Place a hydrogen atom at the centre of 12 others, arranged as the nearest neighbours in an fcc crystal, with each nucleus 3 bohr from the central one. This is a model, not a real solid: every atom keeps its free 1s density, and more distant atoms are left out. Now draw a sphere of radius $r$ about the central nucleus. We can ask how much charge lies in a thin shell at its surface, or how much lies in the whole sphere. With $n$ the density averaged over directions, the shell holds $4\pi r^2 n$ electrons per bohr of thickness.

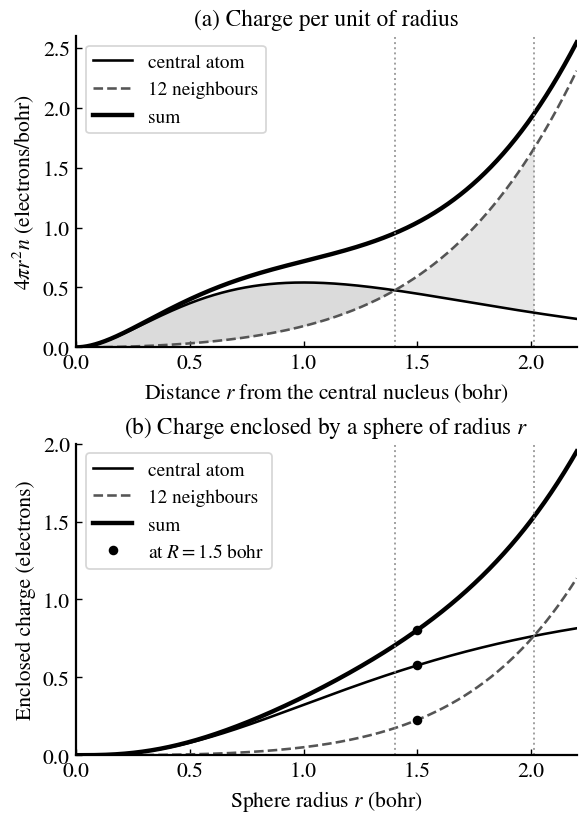

The enclosed charge $Q$ is the running area under a curve in panel (a), so

$$\frac{dQ}{dr}=4\pi r^2 n .$$

Follow the left dotted line down through both panels. In (a) the central atom and the neighbours contribute equally. In (b) their curves therefore have equal slopes, though their heights differ: here the central atom's lead in enclosed charge is greatest. Beyond this line the neighbours gain more per step, and the lead shrinks. It is used up at the right dotted line, where the curves in (b) meet.

The two shaded regions in (a) must therefore have equal areas. The first is the lead being built up, the second the same lead being paid back. Estimate the second as a triangle, with a base of 0.6 bohr and a right-hand edge of about 1.4 electrons/bohr:

$$\tfrac12\times0.6\times1.4\approx0.4\ \text{electrons}.$$

The gap between the curves widens ever more steeply, so the triangle slightly overestimates the area. Check this against (b): on the left dotted line, measure the vertical distance from the dashed curve to the thin solid one. A height in one panel gives an area in the other.

The dots at 1.5 bohr lie between the two crossings. At that radius the neighbours supply most of the charge at the surface, while the central atom still supplies most of the charge inside.